## Saturation exposure of a deep cylindrical hole

A closed cylindrical hole has diameter $d$, depth $L$ and aspect ratio $a=L/d$. Its mouth faces a gas of molecular mass $m$ at constant pressure $p$ and temperature $T$, and its walls are at the same temperature. The surface takes up $S$ molecules per unit area and then takes up no more. The exposure $p\,t$ that just saturates the side wall and the bottom is

$$
p\,t = S\sqrt{2\pi m k T}\left[1+\frac{19}{4}a+\frac{3}{2}a^2\right].
$$

### Model and conventions

The coordinate $z$ runs from the mouth ($z=0$) to the bottom ($z=L$). Three fluxes are used, all in molecules per area and time:

- $J_0=p/\sqrt{2\pi m k T}$ is the flux from the reservoir onto the mouth (Hertz–Knudsen formula for a Maxwellian gas).
- $\phi(z,t)$ is the flux striking the side wall at depth $z$. It is related to the gas density $n$ by $\phi=n\bar v/4$, with $\bar v=\sqrt{8kT/\pi m}$.
- $j(z,t)$ is the net flux towards the bottom, averaged over the cross-section.

Both derivations rest on these premises:

1. Molecules collide with the walls and not with each other.
2. A saturated wall re-emits every molecule with the cosine law, without memory of its arrival.
3. Uptake is irreversible, and reaction products neither block sites nor hinder the incoming gas.
4. The outward flux at the mouth is taken as $\phi(0,t)$, so that $j(0,t)=J_0-\phi(0,t)$.
5. The transport law of a long tube is used at every depth.
6. The hole contains no gas at $t=0$.

### First derivation: following the front

**Transport by lines of sight.** Consider a long saturated tube in a steady state. Each wall element emits what it receives, so its emitted flux is $\phi(z)$. The flux received at $z$ is a mean of the emission over source positions, with normalised weights that are even in the axial distance. A linear profile reproduces itself under such a mean, so a constant gradient $\phi'$ is a steady solution.

Take a point in a cross-section and a flight direction at polar angle $\theta$ to the axis and azimuth $\psi$. Let $b$ be the distance from the point back to the wall, measured in the cross-section. The molecule left the wall at $z-b\cot\theta$. Cosine emission carries $\phi/\pi$ per solid angle and per area normal to the flight, which gives the local net flux

$$
j_{\rm loc}=\frac1\pi\int_0^{2\pi}\!d\psi\int_0^{\pi}\!\phi(z-b\cot\theta)\cos\theta\sin\theta\,d\theta .
$$

The constant part of $\phi$ integrates to zero. The gradient leaves

$$
j_{\rm loc}=-\frac{\phi'}{\pi}\int_0^{2\pi}b\,d\psi\int_0^\pi\cos^2\theta\,d\theta
=-\frac{\phi'}{2}\int_0^{2\pi}b\,d\psi .
$$

To average over the cross-section, fix $\psi$ and divide the disc into parallel chords at offset $h$ from the centre. A chord has length $s=2\sqrt{d^2/4-h^2}$, and the integral of $b$ along it is $s^2/2$. Hence

$$
\int b\,dA=\int_{-d/2}^{d/2}2\left(\frac{d^2}{4}-h^2\right)dh=\frac{d^3}{3}.
$$

This value is the same for every $\psi$. Multiplication by $2\pi$ and division by the area $\pi d^2/4$ give $8d/3$ for the average of $\int b\,d\psi$. Therefore

$$
j=-\frac{4d}{3}\,\phi' .
$$

**Flux to the front.** Let the side wall be saturated down to $z=l(t)$ and bare below. The front is sharp and consumes every molecule that reaches it, so $\phi(l)=0$. The gas behind it is taken as steady at each instant. Then $j$ is uniform over $0<z<l$, and

$$
J_0-\phi(0)=j,\qquad \phi(0)=\frac{3l}{4d}\,j .
$$

Adding the two equations eliminates $\phi(0)$:

$$
j=\frac{J_0}{1+3l/(4d)} .
$$

The 1 in the denominator is the resistance of the mouth, and $3l/(4d)$ is that of the saturated length.

**Coating the side wall.** An advance $dl$ consumes $S\pi d\,dl$ molecules, supplied through the area $\pi d^2/4$:

$$
\frac{\pi d^2}{4}\,j\,dt=S\pi d\,dl
\quad\Longrightarrow\quad
J_0\,dt=\frac{4S}{d}\left(1+\frac{3l}{4d}\right)dl .
$$

With $l=0$ at $t=0$, integration gives

$$
J_0t=S\left[4\frac ld+\frac32\left(\frac ld\right)^2\right].
$$

Setting $l=L$ gives the side-wall contribution $S(4a+3a^2/2)$.

**Coating the bottom.** The bottom now acts as the sink at $z=L$. It needs $S$ molecules per unit of cross-section and receives the flux $J_0/(1+3a/4)$. Its contribution to $J_0t$ is $S(1+3a/4)$. The sum is

$$
J_0t=S\left[4a+\frac32a^2+1+\frac34a\right]
=S\left[1+\frac{19}{4}a+\frac32a^2\right],
$$

and multiplication by $\sqrt{2\pi mkT}$ gives the stated exposure.

**Motion of the front.** The positive root of the quadratic equation for $l/d$ is

$$
\frac ld=\frac{-4+\sqrt{16+6J_0t/S}}{3}.
$$

For $J_0t/S\to\infty$ in a hole deep enough to contain the front, this becomes $l\to d\sqrt{2J_0t/(3S)}$. The front then advances as $\sqrt t$.

### Second derivation: random flights and a time integral

This derivation obtains the transport law from the statistics of single flights. It then integrates over time before solving for any profile, so the position of a front never enters.

**Transport by random flights.** A molecule leaves the wall at polar angle $\theta$ to the axis and at azimuth $\psi$ from the inward normal, with $-\pi/2<\psi<\pi/2$. Its path projected on the cross-section is a chord of length $d\cos\psi$, so its axial displacement is $x=d\cos\psi\cot\theta$. The cosine law gives the probability $\pi^{-1}\sin\theta\cos\psi\,\sin\theta\,d\theta\,d\psi$. The mean displacement is zero by symmetry, and the mean square is

$$
\langle x^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\psi\,d\psi\int_0^\pi\cos^2\theta\,d\theta
=\frac{d^2}{\pi}\cdot\frac43\cdot\frac\pi2=\frac23d^2 .
$$

Per unit length of tube, $n\pi d^2/4$ molecules make $(n\bar v/4)\pi d$ wall impacts per unit time. The impact rate per molecule is therefore $\bar v/d$. Successive displacements are independent, so their variances add, and the diffusion coefficient is

$$
D=\frac12\,\frac{\bar v}{d}\,\langle x^2\rangle=\frac{d\bar v}{3}.
$$

Fick's law $j=-D\,\partial n/\partial z$ with $n=4\phi/\bar v$ becomes $j=-(4d/3)\,\partial\phi/\partial z$.

**Integration over time.** Let $t$ be the time at which the whole surface has just become saturated. Define

$$
Q(z)=\int_0^t j(z,t')\,dt',\qquad \Phi(z)=\int_0^t\phi(z,t')\,dt' .
$$

$Q(z)$ is the net number of molecules, per unit of cross-section, that passed depth $z$. Leaving aside the gas still in the hole, all of them are now bound deeper than $z$. The side wall below $z$ holds $S\pi d(L-z)$ and the bottom holds $S\pi d^2/4$. Hence

$$
Q(z)=S\left[1+\frac{4(L-z)}{d}\right].
$$

This count does not depend on the order in which the parts of the wall were filled.

The time integrals of the mouth condition and of Fick's law are

$$
J_0t-\Phi(0)=Q(0),\qquad \Phi(0)-\Phi(L)=\frac{3}{4d}\int_0^LQ(z)\,dz .
$$

The bottom consumes every molecule that reaches it until the process is complete, so $\Phi(L)=0$. Adding the equations gives

$$
J_0t=S(1+4a)+\frac{3S}{4d}\left(L+\frac{2L^2}{d}\right)
=S\left[1+\frac{19}{4}a+\frac32a^2\right].
$$

**Gas left in the hole.** By the maximum principle for diffusion with uptake, the density inside never exceeds the reservoir density $n_0=p/(kT)$. The remaining gas therefore adds at most $n_0(L-z)$ to $Q(z)$. This is at most the fraction

$$
\varepsilon=\frac{n_0d}{4S}
$$

of the bound amount at every $z$, so it raises the exposure by at most the fraction $\varepsilon$.

**A lower bound.** If the bottom reflects some molecules before it is saturated, $\Phi(L)$ is positive and is added to the right-hand side. Within the same transport law and mouth condition, the bracket is thus the least value of $J_0t/S$ at which the hole can be saturated.

### Water half-cycle in a deep hole

Consider the water half-cycle of Al$_2$O$_3$ layer growth in a 50:1 hole at 500 K, with a molecular mass of 18.015 amu. The model surface has an assumed uptake of $S=$ 7 × 10¹⁴ cm$^{-2}$. The hole diameter is assumed to be 100 nm and the water pressure at the mouth 10 Pa.

| Quantity | Value |
|---|---|
| Exposure of a flat surface, $S\sqrt{2\pi mkT}$ | 2.52 × 10⁻⁴ Pa s |
| Bracket at this aspect ratio | 3988.5 |
| Exposure of the hole, $p\,t$ | 1.01 Pa s |
| Time at the assumed pressure | 0.101 s |
| Share of the term $3a^2/2$ | 94.0 % |
| Bound $\varepsilon$ on the effect of remaining gas | 5.17 × 10⁻⁶ |

At half the total exposure, the front has already covered 70.3 % of the depth. Doubling the aspect ratio at fixed $S$, $m$ and $T$ multiplies the exposure by 3.88. The exposure depends on the hole dimensions through $a$ alone, so the assumed diameter affects only $\varepsilon$ in the table.

Which term of the bracket contributes most to the exposure at a given aspect ratio? The plot shows $p\,t$ and its three separate contributions against $a$ for water at 500 K, with $S$ fixed at 7 × 10¹⁴ cm$^{-2}$. The constant term is the largest up to $a\approx$ 0.21, the linear term from there to $a\approx$ 3.2, and the quadratic term in all deeper holes, where the full curve gradually approaches it.

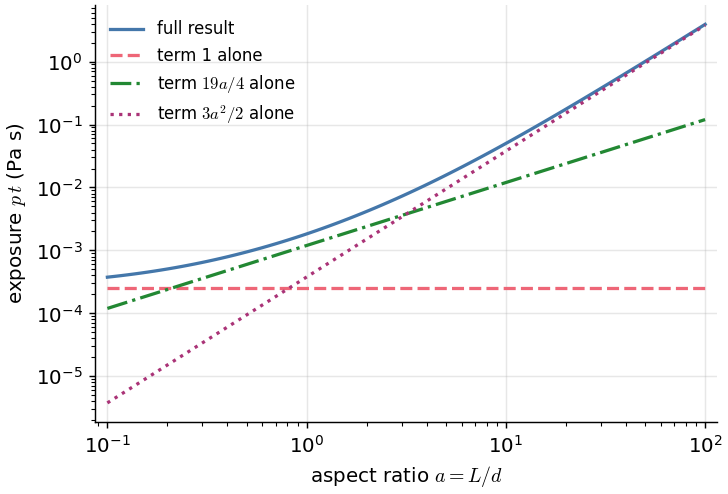

### What each route assumes

Both routes use the six premises of the model, including the mouth condition and the long-tube law at every depth. Their further assumptions differ.

**The first route** assumes a sharp front that consumes every arriving molecule, with the side wall filled from the mouth downwards and the bottom filled last. It also assumes a steady flux behind the front at each instant. In return it gives the position of the front at every time.

**The second route** assumes that the independent flights may be described by Fick's law throughout the gas, and that the bottom reflects no molecule before saturation is complete. It needs neither a sharp front nor a filling order for the side wall. It replaces the steady-flux assumption by the bound $\varepsilon$, but it gives only the total exposure and not the coverage at earlier times.